# How do circular quanta give the polar wave functions of the two-dimensional oscillator?

I can solve the isotropic two-dimensional oscillator in Cartesian coordinates, where the states are products of Hermite functions labelled by $n_x$ and $n_y$. For the bending vibration of CO₂ I would like to use the labels $v_2$ and $l_2$ instead, with $l_2$ measuring the angular momentum about the molecular axis.

Can I get the states of definite angular momentum from ladder operators, including the normalised wave functions in polar coordinates, without solving the radial equation by a power series? Why does $l_2$ change in steps of two at fixed $v_2$? And what distinguishes two states with the same $v_2$ but different $l_2$?

---

## Answer

Combine the two Cartesian ladder operators into a pair whose quanta each carry energy $\hbar\omega$ and angular momentum $+\hbar$ or $-\hbar$. Counting these quanta gives the spectrum, and writing the operators in a complex coordinate gives the wave functions.

### 1. Premises and conventions

A spinless, nonrelativistic particle of mass $\mu$ moves in a plane, with

$$H=\frac{p_x^2+p_y^2}{2\mu}+\frac12\mu\omega^2(x^2+y^2),\qquad L_z=xp_y-yp_x .$$

Here $\omega>0$, $p_x=-i\hbar\,\partial_x$ and $p_y=-i\hbar\,\partial_y$. Wave functions are normalised with the area element $dx\,dy=r\,dr\,d\varphi$, where $x=r\cos\varphi$ and $y=r\sin\varphi$.

Define the oscillator length and the Cartesian lowering operators by

$$b=\sqrt{\frac{\hbar}{\mu\omega}},\qquad a_x=\frac1{\sqrt2}\left(\frac xb+b\,\partial_x\right),\qquad a_y=\frac1{\sqrt2}\left(\frac yb+b\,\partial_y\right).$$

They obey $[a_x,a_x^\dagger]=[a_y,a_y^\dagger]=1$, and the $x$ operators commute with the $y$ operators. From the one-dimensional oscillator we take the theorem that the Hermite functions form a complete orthonormal set. Their products are then a basis in the plane.

Substitute $x=b(a_x+a_x^\dagger)/\sqrt2$ and $p_x=\hbar(a_x-a_x^\dagger)/(i\sqrt2\,b)$, and likewise for $y$. In $L_z$ the terms $a_xa_y$ and $a_x^\dagger a_y^\dagger$ cancel, leaving

$$H=\hbar\omega\,(a_x^\dagger a_x+a_y^\dagger a_y+1),\qquad L_z=i\hbar\,(a_y^\dagger a_x-a_x^\dagger a_y).\tag{1}$$

Thus $L_z$ moves a quantum from one Cartesian direction to the other. It conserves their total number, so it commutes with $H$, but it is not diagonal in $n_x,n_y$.

### 2. Circular quanta

Define

$$a_\pm=\frac{a_x\mp ia_y}{\sqrt2},\qquad a_\pm^\dagger=\frac{a_x^\dagger\pm ia_y^\dagger}{\sqrt2}.$$

The Cartesian commutators give

$$[a_\pm,a_\pm^\dagger]=\tfrac12(1+1)=1,\qquad [a_\pm,a_\mp^\dagger]=\tfrac12(1-1)=0,\qquad [a_+,a_-]=0,$$

so these are two independent oscillator modes. Their number operators are

$$N_\pm=a_\pm^\dagger a_\pm=\tfrac12\left(a_x^\dagger a_x+a_y^\dagger a_y\right)\pm\tfrac i2\left(a_y^\dagger a_x-a_x^\dagger a_y\right).$$

Comparing their sum and difference with (1) gives

$$H=\hbar\omega\,(N_++N_-+1),\qquad L_z=\hbar\,(N_+-N_-).\tag{2}$$

Let $|0\rangle$ be the normalised state annihilated by both $a_+$ and $a_-$; section 4 constructs it. Since $[N_\pm,a_\pm^\dagger]=a_\pm^\dagger$, each creation operator raises its own number by one. Acting on a state with $j$ quanta in that mode, it multiplies the squared norm by $\langle a_\pm a_\pm^\dagger\rangle=j+1$. The states

$$|n_+,n_-\rangle=\frac{(a_+^\dagger)^{n_+}(a_-^\dagger)^{n_-}}{\sqrt{n_+!\,n_-!}}\,|0\rangle,\qquad n_\pm=0,1,2,\dots\tag{3}$$

are therefore normalised. They are mutually orthogonal, because any two differ in an eigenvalue of the Hermitian operator $N_+$ or $N_-$. By (2), their energy and angular momentum are

$$E=(n_++n_-+1)\,\hbar\omega,\qquad L_z=m\hbar,\qquad m=n_+-n_- .$$

### 3. Counting the states

Fix the total number $N=n_++n_-$. There are $N+1$ states (3) with this total. Expanding the creation operators shows that each is a combination of the Cartesian states with $n_x+n_y=N$, which also number $N+1$. The two orthonormal sets thus span the same space for every $N$, and the circular states are complete.

Within one level $m=N-2n_-$, so

$$m=N,\;N-2,\;\dots,\;-N .$$

This is the origin of the steps of two: at fixed energy, removing a quantum of angular momentum $+\hbar$ requires adding one of $-\hbar$.

Now define $n=\min(n_+,n_-)$. The larger of the two numbers is $n+|m|$, which gives $N=2n+|m|$ and

$$E=(2n+|m|+1)\,\hbar\omega.\tag{4}$$

A state consists of $n$ pairs of opposite quanta, which contribute no angular momentum, and $|m|$ unpaired quanta of one sense. Each pair $(n,m)$, with $n=0,1,2,\dots$ and $m$ any integer, occurs once.

### 4. The wave functions

Introduce the dimensionless variables

$$w=\frac{x+iy}{b}=\frac rb\,e^{i\varphi},\qquad \bar w=\frac{x-iy}{b},\qquad s=w\bar w=\frac{r^2}{b^2},$$

and the derivatives

$$\partial=\frac b2(\partial_x-i\partial_y),\qquad \bar\partial=\frac b2(\partial_x+i\partial_y).$$

These satisfy $\partial w=\bar\partial\bar w=1$ and $\partial\bar w=\bar\partial w=0$, so $w$ and $\bar w$ can be differentiated as independent variables. The circular operators become

$$a_+=\frac{\bar w}2+\partial,\qquad a_-=\frac w2+\bar\partial,\qquad a_+^\dagger=\frac w2-\bar\partial,\qquad a_-^\dagger=\frac{\bar w}2-\partial.\tag{5}$$

**Ground state.** Write its wave function as $e^{-s/2}g$. The conditions $a_\pm|0\rangle=0$ reduce to $\partial g=\bar\partial g=0$, so $g$ is constant. Since $\int e^{-r^2/b^2}\,dx\,dy=\pi b^2$, choosing the constant positive gives

$$\langle r,\varphi|0\rangle=\frac{e^{-s/2}}{b\sqrt\pi}.$$

**Excited states.** For any smooth function $g$, the product rule and (5) give

$$a_+^\dagger\left(e^{s/2}g\right)=-e^{s/2}\,\bar\partial g,\qquad a_-^\dagger\left(e^{s/2}g\right)=-e^{s/2}\,\partial g .$$

Write the ground-state Gaussian as $e^{s/2}e^{-s}$ and apply these rules repeatedly in (3):

$$\langle r,\varphi|n_+,n_-\rangle=\frac{(-1)^{n_++n_-}}{b\sqrt{\pi\,n_+!\,n_-!}}\;e^{s/2}\,\partial^{\,n_-}\bar\partial^{\,n_+}e^{-w\bar w}.\tag{6}$$

Take $m\ge0$ first, so that $n_-=n$ and $n_+=n+m$. Each $\bar\partial$ brings down a factor $-w$:

$$\bar\partial^{\,n+m}e^{-w\bar w}=(-1)^{n+m}\,w^{n+m}e^{-w\bar w}.$$

The remaining derivatives act at fixed $\bar w$. For $r>0$ we may put $w=s/\bar w$ and $\partial=\bar w\,d/ds$, so

$$\partial^{\,n}\left(w^{n+m}e^{-w\bar w}\right)=\bar w^{-m}\frac{d^n}{ds^n}\left(s^{n+m}e^{-s}\right).$$

Rodrigues' formula, which also fixes our convention for the associated Laguerre polynomials, is

$$L_n^k(s)=\frac{s^{-k}e^{s}}{n!}\frac{d^n}{ds^n}\left(s^{n+k}e^{-s}\right).$$

Together with $s^m/\bar w^m=w^m$, it gives

$$\partial^{\,n}\left(w^{n+m}e^{-w\bar w}\right)=n!\,w^m e^{-s}L_n^m(s),$$

which extends to $r=0$ by continuity. In (6) the signs combine to $(-1)^{2n+m}(-1)^{n+m}=(-1)^n$, and the factorials to $n!/\sqrt{n!\,(n+m)!}=\sqrt{n!/(n+m)!}$.

For $m<0$, note that exchanging $n_+$ and $n_-$ in (6) exchanges $w$ and $\bar w$. The factor $w^m$ is then replaced by $\bar w^{|m|}=(r/b)^{|m|}e^{im\varphi}$, and $m$ by $|m|$ elsewhere. Both cases are covered by $\langle r,\varphi|n_+,n_-\rangle=(-1)^n\psi_{nm}$, with

$$\boxed{\;\psi_{nm}(r,\varphi)=\sqrt{\frac{n!}{\pi b^2\,(n+|m|)!}}\left(\frac rb\right)^{|m|}e^{-r^2/2b^2}\,L_n^{|m|}\!\left(\frac{r^2}{b^2}\right)e^{im\varphi}\;}\tag{7}$$

and energy (4). The constant phase $(-1)^n$ is left out of $\psi_{nm}$ so that its radial factor is positive near the origin. The normalisation is inherited from (3). As an orthogonal polynomial of degree $n$ on $s>0$, $L_n^{|m|}$ has $n$ simple positive zeros, so the number of pairs of quanta equals the number of nodal circles.

### 5. Check against the radial equation

On functions with angular dependence $e^{im\varphi}$, the Hamiltonian reads

$$\frac H{\hbar\omega}=-2\left(s\frac{d^2}{ds^2}+\frac d{ds}\right)+\frac{m^2}{2s}+\frac s2 .$$

With $u=s^{|m|/2}e^{-s/2}$ and any smooth $f(s)$, the product rule gives

$$\frac H{\hbar\omega}(uf)=u\left\{-2\left[sf''+(|m|+1-s)f'\right]+(|m|+1)f\right\}.$$

For $f=L_n^{|m|}$, Laguerre's differential equation sets the square bracket equal to $-nf$. The eigenvalue is $2n+|m|+1$, in agreement with (4).

### 6. Size and shape within a level

From (5), $w=a_-+a_+^\dagger$ and $\bar w=a_++a_-^\dagger$. In the product $\bar ww$, the terms $a_+a_-$ and $a_-^\dagger a_+^\dagger$ change $N$ and have zero expectation value in a state (3). Hence

$$\langle r^2\rangle=b^2\langle a_+a_+^\dagger+a_-^\dagger a_-\rangle=(N+1)\,b^2,\tag{8}$$

which is the same for all states (3) of one level.

Their radial distributions do depend on $|m|$. Using $r\,dr=\tfrac12b^2\,ds$ in (7) and integrating over $\varphi$, the probability of finding $r<b$ is

$$P=\frac{n!}{(n+|m|)!}\int_0^1 s^{|m|}e^{-s}\left[L_n^{|m|}(s)\right]^2ds.\tag{9}$$

### 7. Illustration: bending levels of a CO₂ model

Model the molecule as three point masses O–C–O with a linear equilibrium shape and bond length $d$. The axis is held along $z$, stretching and end-over-end rotation are excluded, and the displacements are treated to first order. The potential is taken to be $V=\tfrac12k_\delta\delta^2$, where $\delta$ is the angle by which the molecule departs from a straight line.

With no rotation of the axis, both oxygen atoms have the same transverse displacement $\mathbf u_{\rm O}$. A fixed centre of mass requires $2m_{\rm O}\mathbf u_{\rm O}+m_{\rm C}\mathbf u_{\rm C}=0$. In terms of $\mathbf r=(x,y)=\mathbf u_{\rm C}-\mathbf u_{\rm O}$ and $M=2m_{\rm O}+m_{\rm C}$,

$$\mathbf u_{\rm C}=\frac{2m_{\rm O}}M\,\mathbf r,\qquad \mathbf u_{\rm O}=-\frac{m_{\rm C}}M\,\mathbf r .$$

Summing over the three atoms gives the kinetic energy $\tfrac12\mu\dot{\mathbf r}^2$ and the axial angular momentum $\mu(x\dot y-y\dot x)$, with $\mu=2m_{\rm O}m_{\rm C}/M$. Each bond tilts by $r/d$, so $\delta=2r/d$ and $V=2k_\delta r^2/d^2$. This is the oscillator of section 1, with

$$\omega=\frac2d\sqrt{\frac{k_\delta}{\mu}} .$$

Define the bending labels by

$$v_2=n_++n_-=2n+l_2,\qquad l_2=|m| .$$

Then $l_2=v_2,v_2-2,\dots$ down to 1 or 0, and each $l_2>0$ stands for the two states $m=\pm l_2$.

Take $m_{\rm O}$ = 16 amu and $m_{\rm C}$ = 12 amu. Assume the round model parameters $d$ = 1.2 Å and $k_\delta$ = 5 eV/rad², so that the following numbers belong to the model and are not measured properties of CO₂. They give $\mu$ = 8.73 amu, $\hbar\omega$ = 81.6 meV and $b$ = 0.0766 Å. The radius $r=b$ corresponds to a bend of $2b/d$ = 7.32°.

By (4), the wavenumber above the ground state is $\tilde\nu=v_2\,\omega/(2\pi c)$, where $c$ is the speed of light. By (8), the root-mean-square bend is $\delta_{\rm rms}=(2b/d)\sqrt{v_2+1}$. Since $L_0^k=1$ and $L_1^0=1-s$, the integrands in (9), including the prefactor, are $e^{-s}$, $se^{-s}$, $(1-s)^2e^{-s}$ and $\tfrac12s^2e^{-s}$ for the four rows below.

| $v_2$ | $l_2$ | $(n_+,n_-)$ | $n$ | $\tilde\nu$ (cm⁻¹) | $\delta_{\rm rms}$ (degrees) | $P$ |
|---|---|---|---|---|---|---|
| 0 | 0 | (0, 0) | 0 | 0 | 7.32 | $1-1/e$ = 0.632 |
| 1 | 1 | (1, 0), (0, 1) | 0 | 658 | 10.3 | $1-2/e$ = 0.264 |
| 2 | 0 | (1, 1) | 1 | 1320 | 12.7 | $1-2/e$ = 0.264 |
| 2 | 2 | (2, 0), (0, 2) | 0 | 1320 | 12.7 | $1-5/(2e)$ = 0.0803 |

The three states with $v_2=2$ share their energy and their root-mean-square bend. The $l_2=0$ state has a nonzero amplitude at the linear configuration and a nodal circle at $r=b$. The $l_2=2$ states carry angular momentum $\pm2\hbar$, and their amplitude vanishes as $r^2$ at the linear configuration. A bend of less than 7.32° is 3.29 times as probable for $l_2=0$ as for $l_2=2$.

The radius $r/b$, one unit of which is a bend of 7.32°, is varied in the figure to show the radial probability densities $2\pi b\,r\,|\psi_{nm}|^2$ from (7) at fixed $v_2=2$. The $l_2=0$ distribution has two humps separated by the node at $r=b$, while the $l_2=2$ distribution has only one, yet both have the root-mean-square radius $\sqrt3\,b$. The areas under the curves to the left of $r=b$ are the probabilities $P$, 0.264 for $l_2=0$ and 0.0803 for $l_2=2$.

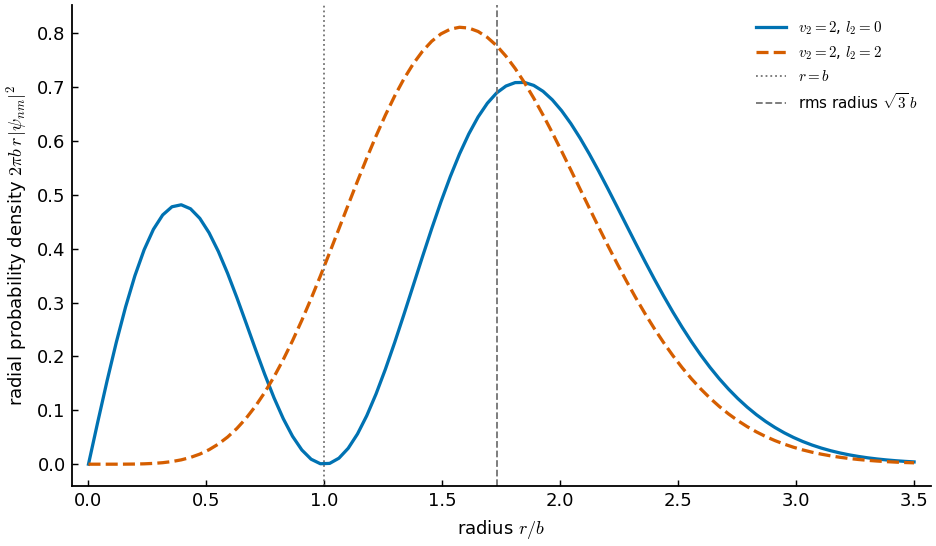

